# Maximum available gain and the maximum stable gain limit

## Statement

A linear two-port is driven with time dependence $e^{j\omega t}$, and currents flow into its ports. Its admittance parameters satisfy $g_{11}=\mathrm{Re}\,y_{11}>0$, $g_{22}=\mathrm{Re}\,y_{22}>0$ and $P=y_{12}y_{21}\ne0$. Its scattering parameters refer to the same real impedance $Z_0$ at both ports. The source and load admittances $Y_S$, $Y_L$ have real parts $g_S,g_L\ge0$.

The two-port is *unconditionally stable* at $\omega$ if its input and output admittances have positive real parts for all such terminations. The transducer gain $G_T$ is the load power divided by the available source power. With $N=2g_{11}g_{22}-\mathrm{Re}\,P$, define the stability factor and the maximum stable gain:

$$K=\frac{N}{|P|}=\frac{1-|S_{11}|^2-|S_{22}|^2+|\det S|^2}{2|S_{12}S_{21}|},\qquad G_{MS}=\left|\frac{y_{21}}{y_{12}}\right|=\left|\frac{S_{21}}{S_{12}}\right|.\tag{1}$$

**Stability and gain.** Unconditional stability is equivalent to $K>1$. Then $G_T$ is greatest under simultaneous conjugate match, where it equals the maximum available gain

$$G_{\max}=G_{MS}\left(K-\sqrt{K^2-1}\right).\tag{2}$$

**Limits.** For $K=1+\varepsilon$ with $\varepsilon\to0^+$, and for $K\to\infty$, respectively,

$$\frac{G_{\max}}{G_{MS}}=1-\sqrt{2\varepsilon}+\varepsilon+O(\varepsilon^{3/2}),\qquad G_{\max}=\frac{|y_{21}|^2}{2N}\left[1+\frac1{4K^2}+O(K^{-4})\right].\tag{3}$$

The crossover, defined by $G_{\max}=G_{MS}/2$, lies at $K=5/4$.

## Proof

**Stability.** The output admittance is $Y_{\rm out}=y_{22}-P/(y_{11}+Y_S)$. Put $v=\mathrm{Im}(y_{11}+Y_S)$ and $F=|y_{11}+Y_S|^2\,\mathrm{Re}\,Y_{\rm out}$. Completing the square in $v$ gives

$$F=g_{22}\left(v-\frac{\mathrm{Im}\,P}{2g_{22}}\right)^2+g_{22}g_S^2+K|P|g_S+\frac{|P|^2(K^2-1)}{4g_{22}}.$$

The premises imply $K>-1$. If $K\le1$, then $F\le0$ at $g_S=0$ and $v=\mathrm{Im}\,P/2g_{22}$. If $K>1$, then $F>0$ for every passive source. Since $K$ is symmetric in the ports, the same holds for the input admittance $Y_{\rm in}$.

**Gain.** Solving the two node equations gives

$$G_T=\frac{4g_Sg_L|y_{21}|^2}{|(y_{11}+Y_S)(y_{22}+Y_L)-P|^2}=\frac{|y_{21}|^2g_S}{F}\cdot\frac{4g_L\,\mathrm{Re}\,Y_{\rm out}}{|Y_L+Y_{\rm out}|^2}.$$

The last factor reaches its maximum, 1, at $Y_L=Y_{\rm out}^*$. The ratio $F/g_S$ is least when the square in $v$ vanishes and $g_S=|P|\sqrt{K^2-1}/2g_{22}$. Its minimum is $|P|(K+\sqrt{K^2-1})$, which proves (2). The optimum source is

$$Y_S=\frac{P+|P|\left(K+\sqrt{K^2-1}\right)}{2g_{22}}-y_{11},\tag{4}$$

and exchanging the port indices gives $Y_L$. At fixed load, $G_T$ is proportional to $g_S/|Y_S+Y_{\rm in}|^2$, so the joint maximum also has $Y_S=Y_{\rm in}^*$.

**Scattering form.** Measure admittances in units of $1/Z_0$, so that $S=(1-Y)(1+Y)^{-1}$. With $\delta=\det Y$ and $D=1+\delta+y_{11}+y_{22}\ne0$,

$$DS_{21}=-2y_{21},\quad DS_{12}=-2y_{12},\quad DS_{11,22}=1-\delta\pm(y_{22}-y_{11}),\quad D\det S=1+\delta-y_{11}-y_{22}.$$

The numerator of the scattering form of $K$ becomes $2\,|2/D|^2\,N$ and its denominator $2\,|2/D|^2\,|P|$, which proves (1).

**Limits.** Inserting $\sqrt{K^2-1}=\sqrt{2\varepsilon}\,(1+\varepsilon/4+\dots)$ and $\sqrt{K^2-1}=K-(2K)^{-1}-(2K)^{-3}-\dots$ into (2) gives (3). The gain thus approaches $G_{MS}$ with infinite slope, while the matched conductances vanish as $\sqrt\varepsilon$. In the opposite limit, $y_{12}\to0$ gives the unilateral gain $|y_{21}|^2/4g_{11}g_{22}$.

A shunt conductance at either port raises $K$ continuously and leaves $G_{MS}$ unchanged. For a two-port with $K\le1$, $G_{MS}$ is therefore the least upper bound of the gain after stabilisation by port loading.

## Scaling of a transistor with shunt feedback

Model a common-emitter GaAs heterojunction bipolar transistor (HBT) by a transconductance $g_m=eI_C/k_BT$, where $I_C$ is the collector current and $T$ the temperature. Between base and emitter lie a capacitance $C_\pi$ and a conductance $g_m/\beta$, with $\beta$ the current gain. Between base and collector lie a capacitance $C_\mu$ and the feedback resistor $R_F$. Series resistances, output conductance and transit delay are set to zero.

Five admittances form four dimensionless ratios:

$$x=\frac1{g_mR_F},\qquad w=\frac{\omega C_\mu}{g_m},\qquad w_\pi=\frac{\omega C_\pi}{g_m},\qquad p=\frac1\beta .$$

The admittance matrix is

$$Y=g_m\begin{pmatrix}p+x+j(w+w_\pi)&-x-jw\\1-x-jw&x+jw\end{pmatrix}.$$

With $q=1+p$, $n=N/g_m^2$ and $Q=(N^2-|P|^2)/g_m^4$, multiplication gives

$$n=x^2+(1+2p)x+w^2,\qquad Q=4qx^2(x+p)-(1-4qx)w^2,$$

$$K=\frac{n}{\sqrt{n^2-Q}},\qquad G_{MS}^2=1+\frac{1-2x}{x^2+w^2},\qquad G_{\max}=\frac{(1-x)^2+w^2}{n+\sqrt Q}.\tag{5}$$

The ratio $w_\pi$ drops out because the source susceptance absorbs it. Multiplying $I_C$, $C_\mu$ and $1/R_F$ by a common factor leaves $K$ and both gains unchanged.

### Stability boundary

For $w>0$ the model is unconditionally stable when $x>x_c$, where

$$w^2=\frac{4qx_c^2(x_c+p)}{1-4qx_c}.\tag{6}$$

Indeed, $n>0$ makes $K>1$ equivalent to $Q>0$, and the right side of (6) rises monotonically from zero to infinity on $0<x_c<1/(4q)$. Feedback with $x\ge1/(4q)$ therefore stabilises the model at every frequency.

| Regime | Leading term | $x_c$ with first correction |
|---|---|---|
| $w\to0$ | $x_1=w/(2\sqrt{qp})$ | $x_1\left[1-\left(\frac1{2p}+2q\right)x_1\right]$ |
| $p\ll x_c\ll1$ | $x_2=(w/2)^{2/3}$ | $x_2\left[1-\frac{p}{3x_2}-\frac{4x_2}{3}\right]$ |
| $w\to\infty$ | $1/(4q)$ | $\frac1{4q}-\frac{(1+2p)^2}{64q^3w^2}$ |

The rows follow by one iteration of (6), written in turn as

$$x_1=x_c\left[1+\left(\tfrac1{2p}+2q\right)x_c+\dots\right],\quad x_2^3=x_c^3\left[1+\tfrac p{x_c}+4x_c+\dots\right],\quad x_c=\frac1{4q}-\frac{x_c^2(x_c+p)}{w^2}.$$

For $p\ll1$, equating neighbouring leading terms places the crossovers at $w_a=2(qp)^{3/2}$ and $w_b=1/(4q^{3/2})$.

The plot below shows the root $x_c$ of (6) against $w$, together with the three leading terms, for an assumed $\beta$ = 100 ($p$ = 0.01); the model is unconditionally stable above the $x_c$ curve. The boundary follows $x_1$ for $w\ll w_a$ and saturates at $1/(4q)$ for $w\gg w_b$. Between the crossovers it runs roughly parallel to $x_2$ but visibly below it, so the first correction matters in the middle regime.

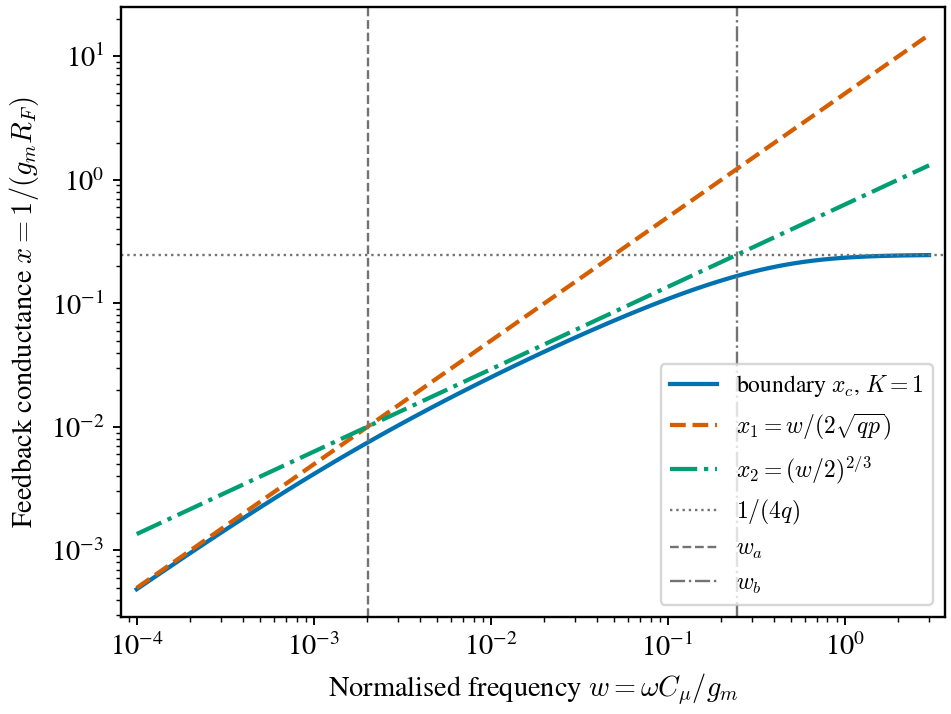

On the boundary, $x_c^2+w^2=x_c^2(1+2p)^2/(1-4qx_c)$, so $G_{\max}$ tends to

$$G_c=G_{MS}(x_c)=\frac{1-(3+2p)x_c}{(1+2p)x_c}.\tag{7}$$

By (5), $G_{MS}$ decreases with $x$ up to $x=1/2$ and does not exceed 1 beyond it. Hence $G_c$ is the least upper bound of $G_{\max}$ over all stabilising resistors. To leading order it scales as $\omega^{-1}$ in the first regime and $\omega^{-2/3}$ in the second, and it tends to 1 in the third.

### Gain inside the stable region

Put $s=\sqrt q$ and $t=\sqrt{x+p}$. For $w\to0$ at fixed $x\ne1$,

$$G_{\max}=G_0\left[1+c_2w^2+O(w^4)\right],\quad G_0=\frac{(s-t)^2}{x},\quad c_2=\frac1{(1-x)^2}+\frac{1-4xs(s+t)}{4x^2st(s+t)^2}.\tag{8}$$

This follows from (5) with $n=x(s^2+t^2)+w^2$, $s^2-t^2=1-x$ and $\sqrt Q=2xst-(1-4qx)w^2/(4xst)+\dots$

In each limit below the other parameters are fixed.

| Limit | Gain with first correction |
|---|---|
| $x\to0$, $w=0$ | $\frac{(s-\sqrt p)^2}{x}\left[1-\frac{x}{\sqrt p\,(s-\sqrt p)}\right]$ |
| $p\to0$, $w=0$ | $\left(x^{-1/2}-1\right)^2\left[1-\frac p{\sqrt x}\right]$ |
| $p\to\infty$, $w=0$ | $\frac{(1-x)^2}{4px}\left[1-\frac{1+x}{2p}\right]$ |
| $x\to\infty$ | $1-2\sqrt{q/x}$ |
| $w\to\infty$, $x>1/(4q)$ | $1-\sqrt{4qx-1}/w$ |

The first three rows come from expanding $s$ and $t$ in $G_0$. The first two cross over at $x\approx p$, where the terms in $t^2$ are equal. The third is a large-$K$ limit, since $K=(1+x+2p)/|1-x|$ at $w=0$.

The last two rows use $n+\sqrt Q=x^2+2\sqrt q\,x^{3/2}+O(x)$ and $n+\sqrt Q=w^2+w\sqrt{4qx-1}+O(1)$. In both, $G_{MS}\to1$ and $K\to1$, and the correction is the term $\sqrt{2\varepsilon}$ of (3).

## Numbers at 5 GHz

Take $T$ = 300 K and the assumed parameters $I_C$ = 10 mA, $\beta$ = 100, $C_\mu$ = 0.05 pF and $C_\pi$ = 1.5 pF. All results are the model's. Gains in decibels are $10\log_{10}G$.

Then $g_m$ = 387 mS and $w$ = 0.00406. The crossovers $w_a$ and $w_b$ correspond to 2.50 GHz and 303 GHz, so the operating point lies between them. The corrected middle-regime formula gives $x_c\approx$ 0.0124, and the root of (6) is 0.0130. Unconditional stability requires $R_F$ below 199 Ω. The table compares this boundary with four assumed resistors.

| $R_F$ (Ω) | $K$ | $G_{MS}$ (dB) | $G_{\max}$ (dB) |
|---|---|---|---|
| 400 | 0.877 | 21.15 | not defined |
| 199 (boundary) | 1 | 18.61 | 18.61 (limit) |
| 150 | 1.028 | 17.44 | 16.41 |
| 100 | 1.061 | 15.71 | 14.20 |
| 50 | 1.127 | 12.62 | 10.45 |

With $R_F$ = 150 Ω, the margin $\varepsilon$ = 0.0282 puts the gain 1.03 dB below $G_{MS}$. The ratio $G_{\max}/G_{MS}$ is 0.789, and the first expansion in (3) gives 0.791. Equation (4) gives the terminations $Y_S$ = (46.7 − j 92.7) mS and $Y_L$ = (29.6 − j 29.4) mS.

For this resistor $c_2>0$, so the matched gain initially rises with frequency. Equation (8) gives $G_0$ = 16.12 dB, and 16.36 dB with the $w^2$ correction. By (6), $K$ falls to 1 at 7.30 GHz, where $G_{\max}$ reaches the maximum stable gain and unconditional stability ends.